Dear colleague,

A set of N spins 1/2 can be coupled to a given total spin S in a number of independent ways, which I call f(N,S). In this letter I derive a recursion for that number, read it as a count of paths in the branching diagram, and solve it in closed form. I then carry the result over to electrons and apply it to the six π electrons of benzene.

1. Premises and conventions

I measure angular momenta in units of ħ and mark operators with a hat. The spins are labelled 1 to N. Each has two orthonormal states, α with projection +1/2 and β with projection −1/2. The spin space is the tensor product of these two-dimensional spaces, so the 2ᴺ products of α and β form an orthonormal basis. I impose no permutation symmetry on this space; the Pauli principle enters in section 7. For N = 0 I take a one-dimensional space with zero spin.

The components of each spin are Hermitian and obey [ŝx, ŝy] = iŝz and its cyclic permutations, and operators of different spins commute. The total spin Ŝ, the sum of the N individual spins, therefore obeys the same commutation rules. Its ladder operators are Ŝ₊ = Ŝx + iŜy and Ŝ₋ = Ŝx − iŜy.

I use the multiplet theorem of angular momentum: a finite-dimensional space carrying three Hermitian operators with these commutation rules is an orthogonal sum of multiplets. A multiplet of spin S, where 2S is a non-negative integer, consists of 2S+1 orthonormal states |S,M⟩ with M = −S, −S+1, …, S, for which

    Ŝ²|S,M⟩ = S(S+1)|S,M⟩,   Ŝz|S,M⟩ = M|S,M⟩,   (1)

    Ŝ±|S,M⟩ = √[S(S+1) − M(M±1)] |S,M±1⟩.   (2)

The positive root in (2) fixes the relative phases within a multiplet.

I define f(N,S) as the number of multiplets of spin S in this sum. The eigenspace of Ŝ² with eigenvalue S(S+1) then has dimension (2S+1) f(N,S), so f does not depend on how the multiplets are chosen. Please keep the two factors apart: 2S+1 counts the states within one multiplet, and f counts the multiplets.

A product with k factors β has M = N/2 − k. Every multiplet contains a state with M = S, so S must lie between 0 and N/2, with N/2 − S an integer. I call such values of S admissible and set f = 0 for all others. In particular,

    f(0,0) = 1,   f(N,−1/2) = 0,   f(N,S) = 0 for S > N/2.   (3)

2. Adding one spin

Decompose the space of the first N−1 spins into multiplets and pick one of them, the parent, with spin J. Let Ĵ be the total spin of those N−1 spins and ŝ the last spin, so that Ŝ = Ĵ + ŝ. The products of the parent's states with α and β span a space with twice the dimension of the parent. Both Ĵ and ŝ map this space into itself, so we can diagonalise Ŝ² within it. Squaring the sum gives

    Ŝ² = Ĵ² + ŝ² + 2Ĵzŝz + Ĵ₊ŝ₋ + Ĵ₋ŝ₊.   (4)

Write κ = J + 1/2, so that J(J+1) = κ² − 1/4 and the parent has 2κ states. The total projection M runs from −κ to κ in unit steps. For each M other than the two end values there are two product states,

    u(M) = |J,M−1/2⟩α,   v(M) = |J,M+1/2⟩β.

The first three terms of (4) are diagonal in these states. With ŝ² = 3/4 they give

    on u(M):   κ² − 1/4 + 3/4 + (M − 1/2) = κ² + M,
    on v(M):   κ² − 1/4 + 3/4 − (M + 1/2) = κ² − M.

The last two terms turn u(M) into v(M) and v(M) into u(M). By (2), the coefficient in either direction is

    √[J(J+1) − (M−1/2)(M+1/2)] = √(κ² − M²).

At fixed M we therefore have

    Ŝ²u = (κ² + M) u + √(κ² − M²) v,
    Ŝ²v = √(κ² − M²) u + (κ² − M) v.   (5)

This matrix has trace 2κ² and determinant κ⁴ − M² − (κ² − M²) = κ⁴ − κ². Its eigenvalues are thus κ(κ+1) and κ(κ−1). By (1) they belong to S = κ = J + 1/2 and to S = κ − 1 = J − 1/2. Substitution in (5) confirms the normalised eigenvectors

    |J+1/2,M⟩ = √[(κ+M)/(2κ)] u + √[(κ−M)/(2κ)] v,
    |J−1/2,M⟩ = −√[(κ−M)/(2κ)] u + √[(κ+M)/(2κ)] v.   (6)

To check their phases, apply Ŝ₋ = Ĵ₋ + ŝ₋ to the product states:

    Ŝ₋u(M) = √[κ² − (M−1)²] u(M−1) + v(M−1),
    Ŝ₋v(M) = √(κ² − M²) v(M−1).

Each line of (6) then goes into the same line at M−1, multiplied by √[(κ+M)(κ−M+1)] for the first and by √[(κ+M−1)(κ−M)] for the second. These are the factors that (2) requires, so the new multiplets can serve as parents in the next step.

At the end value M = κ there is the single product state u, and at M = −κ the single state v. The off-diagonal coefficient vanishes there, and both have the eigenvalue κ(κ+1). The spin J + 1/2 thus occurs with 2κ+1 projections, and the spin J − 1/2 with 2κ−1 projections. Together they fill the 4κ dimensions.

A parent with J ≥ 1/2 consequently yields one multiplet of spin J + 1/2 and one of spin J − 1/2. For J = 0 the two end values are the whole range of M, and the parent yields a single multiplet, of spin 1/2.

3. The recursion and the branching diagram

Different parents are orthogonal, so the multiplets built from them are orthogonal too. These multiplets span the space of N spins, because the parents span that of N−1 spins. By section 2, a multiplet of spin S arises once from each parent with J = S − 1/2, once from each parent with J = S + 1/2, and from no other. For N ≥ 1 and admissible S this gives

    f(N,S) = f(N−1,S−1/2) + f(N−1,S+1/2).   (7)

At S = 0 the first term is zero by (3), and at S = N/2 the second is. Equations (3) and (7) determine every f(N,S), one value of N after another.

To draw the branching diagram, put N on the horizontal axis and S on the vertical axis, and mark every admissible point. Join each point (N,S) to (N+1,S+1/2) and, if S > 0, to (N+1,S−1/2). A path starts at (0,0) and follows these lines to the right, rising or falling by 1/2 at each step and staying at S ≥ 0. A path that ends at (N,S) arrives from one of the neighbouring points on its left, so the number of paths obeys (7), with the starting and boundary values (3). Hence f(N,S) is the number of paths from (0,0) to (N,S).

Each path also specifies a spin function. Let its heights be S₁, S₂, …, with S₁ = 1/2 and the last height equal to S. Apply the first line of (6) at every rise and the second line at every fall. Each step combines states of a single parent, so it preserves the total spins of the smaller groups already coupled. The resulting state is therefore an eigenfunction of the squared total spin of the first n spins, with eigenvalue Sₙ(Sₙ+1), for every n up to N.

Two different paths differ in at least one of these eigenvalues. The operators are Hermitian, so the two functions are orthogonal. For given S and M, the paths thus supply an orthonormal basis of f(N,S) spin eigenfunctions.

4. Solving the recursion

Let C(N,k) = N!/[k!(N−k)!] for integers 0 ≤ k ≤ N, and let C(N,k) = 0 for all other integers k. With this convention Pascal's rule,

    C(N,k) = C(N−1,k) + C(N−1,k−1),

holds for N ≥ 1 and every integer k. Whenever k = N/2 − S is an integer, whether S is admissible or not, define

    g(N,S) = C(N,k) − C(N,k−1).

I shall show by induction on N that g = f at all admissible points.

First, g obeys the recursion. The point (N−1,S−1/2) has the index (N−1)/2 − (S−1/2) = k, and the point (N−1,S+1/2) has the index k−1. Applying Pascal's rule to both terms of g gives

    g(N,S) = [C(N−1,k) − C(N−1,k−1)] + [C(N−1,k−1) − C(N−1,k−2)]
           = g(N−1,S−1/2) + g(N−1,S+1/2).

Second, g vanishes at the two kinds of inadmissible point that the recursion reaches. For S = 0, where N is even, it reaches

    g(N−1,−1/2) = C(N−1,N/2) − C(N−1,N/2−1).

This is zero, because the two lower indices add up to N−1 and the binomial coefficients are then equal. For S = N/2 it reaches

    g(N−1,(N+1)/2) = C(N−1,−1) − C(N−1,−2) = 0.

Third, g(0,0) = C(0,0) − C(0,−1) = 1 = f(0,0). If g and f agree at all admissible points for N−1 spins, the first two facts make them agree at all admissible points for N spins. This completes the induction, and

    f(N,S) = C(N,N/2−S) − C(N,N/2−S−1).   (8)

To combine the two terms, use C(N,k−1) = C(N,k) k/(N−k+1), which holds for 0 ≤ k ≤ N. Then

    f = C(N,k) [1 − k/(N−k+1)] = (N−2k+1) N!/[(N−k+1)! k!].

Since N − 2k = 2S and N − k = N/2 + S, we obtain the multiplicity formula

    f(N,S) = (2S+1) N!/[(N/2+S+1)! (N/2−S)!].   (9)

It holds for every admissible S under the premises of section 1. No Hamiltonian was used, and the result does not depend on the order in which the spins were coupled.

5. A second count, and the sum rule

You can recover (8) without the recursion. Let W(N,M) be the number of independent states with projection M. A product state has this projection when N/2 − M of its factors are β, and choosing their positions gives

    W(N,M) = C(N,N/2−M).

On the other hand, each multiplet with S ≥ |M| contains one state of projection M, and each multiplet with S < |M| contains none. Therefore

    W(N,M) = Σ f(N,S), summed over S ≥ |M|.   (10)

Take (10) at M = S and subtract the same equation at M = S+1. All terms but one cancel, leaving

    f(N,S) = W(N,S) − W(N,S+1),   (11)

which is (8). The two binomial coefficients in (8) thus count the states with projections S and S+1.

Now sum (10) over all M from −N/2 to N/2. On the left, the binomial theorem gives the sum of all C(N,k) as (1+1)ᴺ. On the right, a given f(N,S) appears once for each M between −S and S, that is, 2S+1 times. The result is the sum rule

    Σ (2S+1) f(N,S) = 2ᴺ,   (12)

where the sum runs over all admissible S. The multiplets account for the full dimension of the spin space.

The sum rule (12) divides the 2ᴺ states among the total spins, and the figure shows the share (2S+1) f(N,S)/2ᴺ of each for N = 6, 20 and 60. The curves interpolate the factorials in (9) with the gamma function; only the integer values S ≤ N/2 are admissible, and I have marked them for N = 6. As N grows, the distribution broadens and its maximum moves to larger S, but much more slowly than the highest spin N/2.

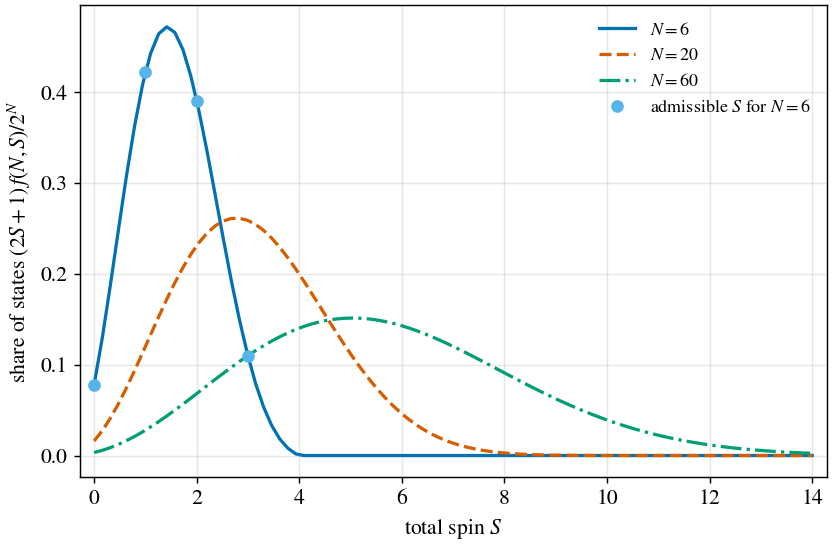

Equation (10) at the smallest |M|, which is 0 for even N and 1/2 for odd N, counts each multiplet once. The total number of multiplets is therefore

    Σ f(N,S) = C(N,⌊N/2⌋),   (13)

where ⌊N/2⌋ is the integer part of N/2.

6. What the count implies for energy levels

Suppose that a Hermitian Hamiltonian Ĥ acts in the spin space and commutes with all three components of Ŝ. By (2), the states that have M = S and are annihilated by Ŝ₊ are the combinations of the top states of the multiplets of spin S. They form a space of dimension f(N,S). Since Ĥ commutes with Ŝz and Ŝ₊, it maps this space into itself and has f(N,S) orthogonal eigenvectors there.

Since Ĥ also commutes with Ŝ₋, lowering each of these eigenvectors produces a whole multiplet at the same energy. You therefore need to diagonalise one matrix of order f(N,S) for each S, and each of its eigenvalues belongs to 2S+1 states. The number of distinct energies is at most the number of multiplets in (13).

7. From labelled spins to electrons

For electrons the total wave function must be antisymmetric. Take N orthonormal spatial orbitals, each occupied by one electron, and let Φ be the product in which electron 1 occupies orbital 1, electron 2 occupies orbital 2, and so on. To any spin function χ assign

    Ψ[χ] = (1/√(N!)) Σ sgn(P) P(Φχ).

The sum runs over all permutations P, which act on space and spin coordinates together, and sgn(P) is the sign of the permutation. In the overlap of two such functions, the double sum over permutations reduces to N! equal single sums, so

    ⟨Ψ[χ]|Ψ[χ′]⟩ = Σ sgn(P) ⟨Φ|PΦ⟩ ⟨χ|Pχ′⟩ = ⟨χ|χ′⟩.

The last step holds because every permutation other than the identity moves some electron to an orthogonal orbital, which makes ⟨Φ|PΦ⟩ zero. The 2ᴺ spin products thus map onto the 2ᴺ orthonormal Slater determinants of this orbital configuration.

The total spin is symmetric in the electrons and commutes with every P. Consequently Ψ[χ] has the same S and M as χ, and the configuration contains f(N,S) multiplets of spin S.

A doubly occupied orbital, orthogonal to the others, leaves this count unchanged. It contributes zero to M. Raising or lowering the spin of either of its electrons puts two electrons in the same spin orbital, and that determinant vanishes. The spin operators therefore act through the singly occupied orbitals, and N in (9) is the number of those orbitals.

Finally, distribute n electrons over L orthonormal orbitals in all possible ways, with n/2 ≤ L. If d orbitals are doubly occupied, they can be chosen in C(L,d) ways, and the n−2d singly occupied ones in C(L−d,n−2d) ways. Different configurations are orthogonal, so the number of multiplets of spin S is

    D(S) = Σ C(L,d) C(L−d,n−2d) f(n−2d,S),   (14)

summed over d from 0 to ⌊n/2⌋.

8. The six π electrons of benzene

As a model of benzene I place the 6 π electrons in an assumed set of 6 orthonormal orbitals, one on each carbon atom. All other electrons are assumed to stay in doubly occupied orbitals orthogonal to these. The counts that follow belong to this model.

Begin with the configuration that has one electron in each π orbital, so that N = 6. The recursion (7) fills the branching diagram as follows.

    N = 1, S = 1/2:   f = 1
    N = 2, S = 0, 1:   f = 1, 1
    N = 3, S = 1/2, 3/2:   f = 2, 1
    N = 4, S = 0, 1, 2:   f = 2, 3, 1
    N = 5, S = 1/2, 3/2, 5/2:   f = 5, 4, 1
    N = 6, S = 0, 1, 2, 3:   f = 5, 9, 5, 1

The closed formula (9) gives the last row directly:

    singlets:   f(6,0) = 1 × 6!/(4! 3!) = 5,
    triplets:   f(6,1) = 3 × 6!/(5! 2!) = 9,
    quintets:   f(6,2) = 5 × 6!/(6! 1!) = 5,
    septet:   f(6,3) = 7 × 6!/(7! 0!) = 1.

The numbers of determinants with M = 0, 1, 2, 3 are 20, 15, 6 and 1, and there is none with M = 4. Their successive differences reproduce the same four values, as (11) requires. The sum rule (12) reads

    5 + 27 + 25 + 7 = 64 = 2ᴺ.

The singlets correspond to the following paths, written as the heights S₁ to S₆:

    1/2, 0, 1/2, 0, 1/2, 0
    1/2, 0, 1/2, 1, 1/2, 0
    1/2, 1, 1/2, 0, 1/2, 0
    1/2, 1, 1/2, 1, 1/2, 0
    1/2, 1, 3/2, 1, 1/2, 0

By (6), the first path gives the product of three pair singlets (αβ − βα)/√2, on the orbital pairs (1,2), (3,4) and (5,6). A Hamiltonian that acts within this configuration and commutes with the total spin reduces to matrices of orders 5, 9, 5 and 1. Its 64 states then have at most 20 distinct energies.

If you also allow double occupation of the π orbitals, use (14) with n = L = 6. There are 1, 30, 90 and 20 configurations with d = 0, 1, 2 and 3, and they take their multiplicities from the diagram at N = 6, 4, 2 and 0. The sums give 175 singlets, 189 triplets, 35 quintets and 1 septet. Weighted with 2S+1, these make 924 states, equal to the C(12,6) ways of placing six electrons in twelve spin orbitals. Of these, the 64 states with one π electron on each carbon atom form 5 singlets, 9 triplets, 5 quintets and 1 septet.